\section*{Phase-space filling and exchange shift of 1s excitons in a quantum-well microcavity}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The well is a strictly two-dimensional layer of area $A$, with $A\to\infty$ at the end. Bands are parabolic and isotropic, with masses $m_e$, $m_h$, total mass $M=m_e+m_h$ and reduced mass $\mu=m_em_h/M$.
\item The light is circularly polarised and couples one electron spin state to one heavy-hole spin state. All excitons are therefore co-polarised, and a single pair of bands suffices.
\item Carriers interact through $V(r)=e^2/(4\pi\varepsilon_0\varepsilon r)$ with a fixed relative permittivity $\varepsilon$. Electron--hole exchange is left out of the Hamiltonian.
\item One cavity mode with in-plane wavevector zero drives the well coherently from its vacuum. Damping is left out, and the mean-field (Hartree--Fock) factorisation is used.
\item Results are kept to first order in the exciton density $n$ per well.
\end{itemize}

Fourier conventions are
\begin{equation}
\phi_k=\frac{1}{\sqrt A}\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}\phi(r),\qquad
V_q=\frac1A\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}V(r)=\frac{e^2}{2\varepsilon_0\varepsilon qA},
\end{equation}
and sums become integrals by $\sum_{\mathbf k}\to A\int d^2k/(2\pi)^2$.

\subsection*{2. Hamiltonian and mean field}

Let $a^\dagger_{\mathbf k}$ create an electron, $b^\dagger_{\mathbf k}$ a hole and $c^\dagger$ a cavity photon. In the rotating-wave form, with a real coupling $\kappa$ independent of $\mathbf k$,
\begin{equation}
H=\sum_{\mathbf k}\left(E_g+\frac{\hbar^2k^2}{2m_e}\right)a^\dagger_{\mathbf k}a_{\mathbf k}
+\sum_{\mathbf k}\frac{\hbar^2k^2}{2m_h}b^\dagger_{\mathbf k}b_{\mathbf k}
+E_c\,c^\dagger c-\kappa\sum_{\mathbf k}\left(c\,a^\dagger_{\mathbf k}b^\dagger_{-\mathbf k}+\mathrm{h.c.}\right)+H_C .
\end{equation}
The Coulomb part is
\begin{equation}
H_C=\frac12\sum_{\mathbf q\neq0}V_q\sum_{\mathbf k,\mathbf k'}\left(
a^\dagger_{\mathbf k+\mathbf q}a^\dagger_{\mathbf k'-\mathbf q}a_{\mathbf k'}a_{\mathbf k}
+b^\dagger_{\mathbf k+\mathbf q}b^\dagger_{\mathbf k'-\mathbf q}b_{\mathbf k'}b_{\mathbf k}
-2a^\dagger_{\mathbf k+\mathbf q}b^\dagger_{\mathbf k'-\mathbf q}b_{\mathbf k'}a_{\mathbf k}\right).
\end{equation}
The term $\mathbf q=0$ is the electrostatic energy of the mean charge density. Electrons and holes are equal in number, so this term is omitted.

In a uniform state the nonzero averages are
\begin{equation}
f_{e,k}=\langle a^\dagger_{\mathbf k}a_{\mathbf k}\rangle,\qquad
f_{h,k}=\langle b^\dagger_{-\mathbf k}b_{-\mathbf k}\rangle,\qquad
p_k=\langle b_{-\mathbf k}a_{\mathbf k}\rangle,\qquad C=\langle c\rangle .
\end{equation}
Factorise $H_C$ with them:
\begin{itemize}
\item In the electron--electron term, $\mathbf q\neq0$ leaves the pairing $\mathbf k'=\mathbf k+\mathbf q$. Reordering two fermion operators gives a minus sign, so the electron energy changes by $-\sum_{\mathbf k'}V_{\mathbf k-\mathbf k'}f_{e,k'}$. The hole energy changes likewise.
\item In the electron--hole term, $\mathbf k'=-\mathbf k$ leaves the pair average $p$, which adds to the light field.
\end{itemize}
For each $\mathbf k$ this yields
\begin{equation}
H_{\mathbf k}=\epsilon_{e}\,a^\dagger a+\epsilon_{h}\,b^\dagger b-\Delta_k a^\dagger b^\dagger-\Delta_k^*\,b\,a,\qquad
\Delta_k=\kappa C+\sum_{\mathbf k'}V_{\mathbf k-\mathbf k'}p_{k'},
\end{equation}
where $a=a_{\mathbf k}$, $b=b_{-\mathbf k}$, and $\epsilon_e$, $\epsilon_h$ include the exchange changes. The anticommutation rules give
\begin{equation}
[ba,a^\dagger a]=ba,\qquad [ba,b^\dagger b]=ba,\qquad [ba,a^\dagger b^\dagger]=1-a^\dagger a-b^\dagger b .
\end{equation}
With $i\hbar\,\dot p_k=\langle[ba,H_{\mathbf k}]\rangle$,
\begin{equation}
i\hbar\,\dot p_k=\left[E_g+\frac{\hbar^2k^2}{2\mu}-\sum_{\mathbf k'}V_{\mathbf k-\mathbf k'}(f_{e,k'}+f_{h,k'})\right]p_k-(1-f_{e,k}-f_{h,k})\Delta_k .
\label{eq:p}
\end{equation}
The factor $1-f_e-f_h$ is Pauli blocking. It acts on the light field and on the electron--hole attraction. The commutator of $c$ with $H$ gives
\begin{equation}
i\hbar\,\dot C=E_cC-\kappa\sum_{\mathbf k}p_k .
\label{eq:C}
\end{equation}

\textbf{Occupations.} $H_{\mathbf k}$ maps the span of the vacuum and $a^\dagger b^\dagger|0\rangle$ into itself. Starting from the vacuum, the state stays of the form $u_k|0\rangle+v_ka^\dagger b^\dagger|0\rangle$ with $|u_k|^2+|v_k|^2=1$. Then $f_{e,k}=f_{h,k}=|v_k|^2\equiv f_k$ and $p_k=u_k^*v_k$, hence
\begin{equation}
|p_k|^2=f_k(1-f_k),\qquad f_k=|p_k|^2+O(|p_k|^4).
\label{eq:fp}
\end{equation}

\subsection*{3. The 1s state}

The relative motion obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}\left(\phi''+\frac{\phi'}{r}\right)-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\phi=-E_b\phi .
\end{equation}
Insert $\phi\propto e^{-r/a}$. The terms in $1/r$ and the constant terms must cancel separately:
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{2\mu e^2},\qquad
E_b=\frac{\hbar^2}{2\mu a^2},\qquad
\frac{e^2}{4\pi\varepsilon_0\varepsilon}=E_ba .
\label{eq:ab}
\end{equation}
Thus $a$ is half the three-dimensional Bohr radius of the same $\mu$ and $\varepsilon$. Normalisation gives $\phi(r)=\sqrt{2/(\pi a^2)}\,e^{-r/a}$. Since $\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}e^{-r/a}=2\pi a^2(1+k^2a^2)^{-3/2}$,
\begin{equation}
\phi_k=\sqrt{\frac{8\pi a^2}{A}}\,\frac{1}{(1+k^2a^2)^{3/2}},\qquad \sum_{\mathbf k}\phi_k^2=1 .
\label{eq:phik}
\end{equation}
The Fourier transform of the wave equation is
\begin{equation}
\sum_{\mathbf k'}V_{\mathbf k-\mathbf k'}\phi_{k'}=\left(\frac{\hbar^2k^2}{2\mu}+E_b\right)\phi_k=E_b(1+k^2a^2)\phi_k .
\label{eq:wannier}
\end{equation}
The singularity $1/q$ is integrable in two dimensions, so omitting the point $\mathbf q=0$ does not alter this sum as $A\to\infty$.

\subsection*{4. Projection onto the 1s exciton}

Further premise: the cavity is tuned near the 1s line, and components of $p_k$ on other pair states are dropped. Then $p_k=\psi(t)\phi_k$, and by (\ref{eq:fp}), to lowest order,
\begin{equation}
f_e=f_h=|\psi|^2\phi_k^2=nA\,\phi_k^2,\qquad n=\frac1A\sum_{\mathbf k}f_k=\frac{|\psi|^2}{A}.
\label{eq:f}
\end{equation}
Multiply (\ref{eq:p}) by $\phi_k$ and sum over $\mathbf k$. The terms linear in $\psi$ give $E_X=E_g-E_b$ by (\ref{eq:wannier}). With $S=\sum_{\mathbf k}\phi_k=\sqrt A\,\phi(r=0)$,
\begin{equation}
i\hbar\,\dot\psi=(E_X+gn)\psi-\kappa C\sum_{\mathbf k}\phi_k(1-f_e-f_h),
\label{eq:psi}
\end{equation}
\begin{equation}
g=2\,(X_1-X_2)\,A,\qquad
X_1=\sum_{\mathbf k,\mathbf k'}V_{\mathbf k-\mathbf k'}\phi_k^3\phi_{k'},\qquad
X_2=\sum_{\mathbf k,\mathbf k'}V_{\mathbf k-\mathbf k'}\phi_k^2\phi_{k'}^2 .
\label{eq:g}
\end{equation}
$X_1$ comes from the blocked electron--hole attraction and raises the energy. $X_2$ comes from exchange among electrons and among holes and lowers it. The photon equation (\ref{eq:C}) becomes $i\hbar\,\dot C=E_cC-\kappa S\psi$.

\subsection*{5. Phase-space filling}

For a field of energy $E$ at fixed $n$, (\ref{eq:psi}) gives
\begin{equation}
\psi=\frac{\kappa C\sum_{\mathbf k}\phi_k(1-f_e-f_h)}{E_X+gn-E}.
\end{equation}
The well acts back on the field through $\kappa S\psi$. The oscillator strength $f$ is thus proportional to $S\sum_{\mathbf k}\phi_k(1-f_e-f_h)$. Blocking enters one of the two factors, because it reduces the driving of the pairs and not the dipole of a given $p_k$. Therefore
\begin{equation}
\frac{\delta f}{f}=-\frac{\sum_{\mathbf k}(f_e+f_h)\phi_k}{\sum_{\mathbf k}\phi_k}
=-\frac{\sum_{\mathbf k}(f_e+f_h)\phi_k}{\sqrt A\,\phi(r=0)} .
\end{equation}
Insert (\ref{eq:f}) and (\ref{eq:phik}), and substitute $x=k^2a^2$, for which $\sum_{\mathbf k}\to A/(4\pi a^2)\int_0^\infty dx$. The prefactors of the two sums cancel:
\begin{equation}
\frac{\delta f}{f}=-2\,(nA)\,\frac{8\pi a^2}{A}\,
\frac{\int_0^\infty(1+x)^{-9/2}dx}{\int_0^\infty(1+x)^{-3/2}dx}
=-16\pi a^2n\,\frac{2/7}{2}=-\frac{16\pi a^2n}{7}.
\end{equation}
Define the saturation density by $\delta f/f=-n/n_{\rm sat}$:
\begin{equation}
n_{\rm sat}=\frac{7}{16\pi a^2}.
\label{eq:nsat}
\end{equation}
This density sets the initial slope of the bleaching. The derivation is linear in $n$ and does not describe the state at $n=n_{\rm sat}$.

\subsection*{6. Exchange shift}

\textbf{Blocked attraction.} Equation (\ref{eq:wannier}) removes the sum over $\mathbf k'$:
\begin{equation}
X_1=E_b\sum_{\mathbf k}(1+k^2a^2)\phi_k^4
=E_b\left(\frac{8\pi a^2}{A}\right)^2\frac{A}{4\pi a^2}\int_0^\infty\frac{dx}{(1+x)^5}
=\frac{4\pi E_ba^2}{A}.
\end{equation}

\textbf{Like-carrier exchange.} In real space
\begin{equation}
X_2=\frac1A\int d^2r\,V(r)\,G(r)^2,\qquad G(r)=\sum_{\mathbf k}\phi_k^2e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
With $s=r/a$ and $t=ka$, the angular integral gives the Bessel function $J_0$:
\begin{equation}
G=4\int_0^\infty\frac{t\,J_0(ts)}{(1+t^2)^3}dt .
\end{equation}
Write $(1+t^2)^{-3}=\frac12\int_0^\infty u^2e^{-u(1+t^2)}du$ and use $\int_0^\infty tJ_0(ts)e^{-ut^2}dt=e^{-s^2/(4u)}/(2u)$:
\begin{equation}
G=\int_0^\infty u\,e^{-u-s^2/(4u)}du .
\end{equation}
Square this, with a second variable $w$, and do the Gaussian integral over $s$:
\begin{equation}
\int_0^\infty G^2ds=\sqrt\pi\int_0^\infty\!\!\int_0^\infty\frac{(uw)^{3/2}}{(u+w)^{1/2}}e^{-u-w}\,du\,dw .
\end{equation}
Set $u=\rho y$ and $w=\rho(1-y)$, with Jacobian $\rho$. The double integral factorises:
\begin{equation}
\int_0^\infty G^2ds=\sqrt\pi\int_0^\infty\rho^{7/2}e^{-\rho}d\rho\int_0^1[y(1-y)]^{3/2}dy
=\sqrt\pi\;\Gamma\!\left(\frac92\right)\frac{\Gamma(5/2)^2}{\Gamma(5)}
\equiv I_G .
\end{equation}
Since $V(r)=E_ba/r$ by (\ref{eq:ab}) and $d^2r=2\pi r\,dr$,
\begin{equation}
X_2=\frac{2\pi E_ba^2}{A}\int_0^\infty G^2ds=2\pi I_G\,\frac{E_ba^2}{A}.
\end{equation}

\textbf{Result.} From (\ref{eq:g}),
\begin{equation}
\delta E_X=gn=4\pi\left(2-I_G\right)E_ba^2n .
\label{eq:shift}
\end{equation}
The numerical prefactor of $E_ba^2n$ is 6.06. Rounded to one figure, and with $E_ba^2=\hbar^2/(2\mu)$,
\begin{equation}
\delta E_X\simeq 6\,E_ba^2n=3\,\frac{\hbar^2n}{\mu}.
\end{equation}
The shift is positive, a blue shift. The permittivity cancels: stronger screening lowers $E_b$ and enlarges $a^2$ by the same factor.

\subsection*{7. Direct term}

Consider two excitons that exchange momentum $\hbar\mathbf q$ without exchanging carriers. With $\mathbf r=\mathbf r_e-\mathbf r_h$, centre of mass $\mathbf R$ and $\beta_{e,h}=m_{e,h}/M$, the positions are $\mathbf r_e=\mathbf R+\beta_h\mathbf r$ and $\mathbf r_h=\mathbf R-\beta_e\mathbf r$. The form factor of $\phi^2$ is
\begin{equation}
F(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\phi(r)^2=\left[1+\left(\frac{qa}{2}\right)^2\right]^{-3/2}.
\end{equation}
Each exciton contributes its hole charge minus its electron charge:
\begin{equation}
U_{\rm dir}(q)=V_q\left[F(\beta_eq)-F(\beta_hq)\right]^2 .
\end{equation}
Expanding, $F(\beta_eq)-F(\beta_hq)=\frac38(\beta_h^2-\beta_e^2)a^2q^2+O(q^4)$. The bracket squared is of order $q^4$ and $V_q$ of order $1/q$, so $U_{\rm dir}$ vanishes at least as $q^3$. The direct term is zero at $q=0$, and the shift of the uniform state is due to fermion exchange alone within the premises.

\subsection*{8. Polariton shift}

Let $C$ and $\psi$ vary as $e^{-iEt/\hbar}$ and define $\hbar\Omega_0=2\kappa S$. Then
\begin{equation}
(E_c-E)(E_X+gn-E)=\frac{(\hbar\Omega_0)^2}{4}\left(1-\frac{n}{n_{\rm sat}}\right).
\end{equation}
For a cavity tuned to $E_c=E_X$, the lower root is
\begin{equation}
E_{LP}=E_X+\frac{gn}{2}-\frac12\sqrt{(gn)^2+(\hbar\Omega_0)^2\left(1-\frac{n}{n_{\rm sat}}\right)} .
\end{equation}
Relative to $n\to0$, its shift to first order in $n$ is
\begin{equation}
\delta E_{LP}=\frac{gn}{2}+\frac{\hbar\Omega_0}{4}\,\frac{n}{n_{\rm sat}} .
\label{eq:lp}
\end{equation}
The first term is the exciton shift weighted by the exciton fraction one half. The second is the loss of light--matter coupling. Both are positive.

\subsection*{9. Illustration: CdTe/CdMgTe microcavity}

Take one CdTe well between CdMgTe barriers, modelled as strictly two-dimensional, with an assumed reduced mass of 0.08 electron masses and an assumed low-density splitting $\hbar\Omega_0$ of 8 meV. The cavity is tuned to the low-density exciton, and the well holds 5 × 10¹⁰ co-polarised excitons per cm$^2$.

The compiled permittivities of bulk CdTe at 300 K (Rakita 2019) are 10.2 (static) and 7.2 (high-frequency). The model has a single fixed $\varepsilon$, so it is evaluated for each. Equations (\ref{eq:ab}), (\ref{eq:nsat}) and (\ref{eq:lp}) give:

\begin{center}
\begin{tabular}{lcc}
Quantity & static $\varepsilon$ & high-frequency $\varepsilon$\\
\hline
$a$ (nm) & 3.37 & 2.38\\
$E_b$ (meV) & 41.8 & 84.0\\
$n_{\rm sat}$ (cm$^{-2}$) & 1.22 × 10¹² & 2.46 × 10¹²\\
$-\delta f/f$ (\%) & 4.09 & 2.04\\
$\delta E_X$ (meV) & 1.44 & 1.44\\
$\delta E_{LP}$ (meV) & 0.803 & 0.762\\
\end{tabular}
\end{center}

The exciton shift uses the unrounded prefactor of (\ref{eq:shift}) and is the same in both columns. The rounded form gives 1.43 meV. In both columns $n$ is below a tenth of $n_{\rm sat}$, and the exchange term of (\ref{eq:lp}) exceeds the saturation term. For these assumed parameters, the lower polariton therefore moves up mainly through exciton exchange.

The expansion of the lower root $E_{LP}$ to first order in $n$, equation (\ref{eq:lp}), is plotted with its two terms and with the shift of the root itself, for the static $\varepsilon$ of 10.2, a reduced mass of 0.08 electron masses and $\hbar\Omega_0$ of 8 meV. The exchange term is the larger of the two throughout, and the root bends below the straight line as $n$ grows. Because the model keeps only first order in $n$, this bending is not a complete second-order result.

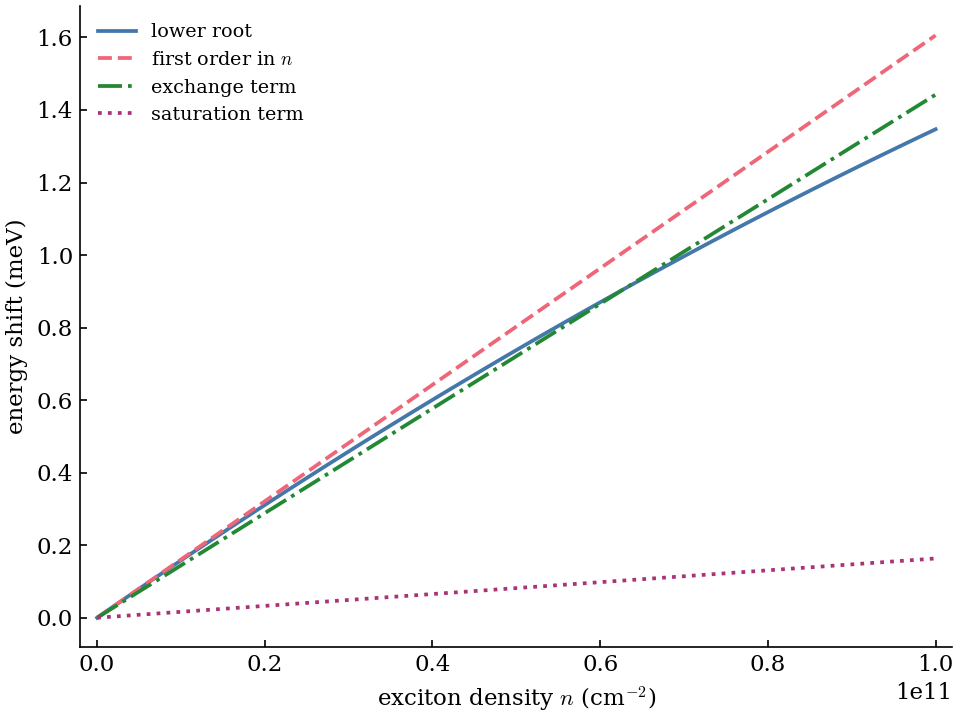

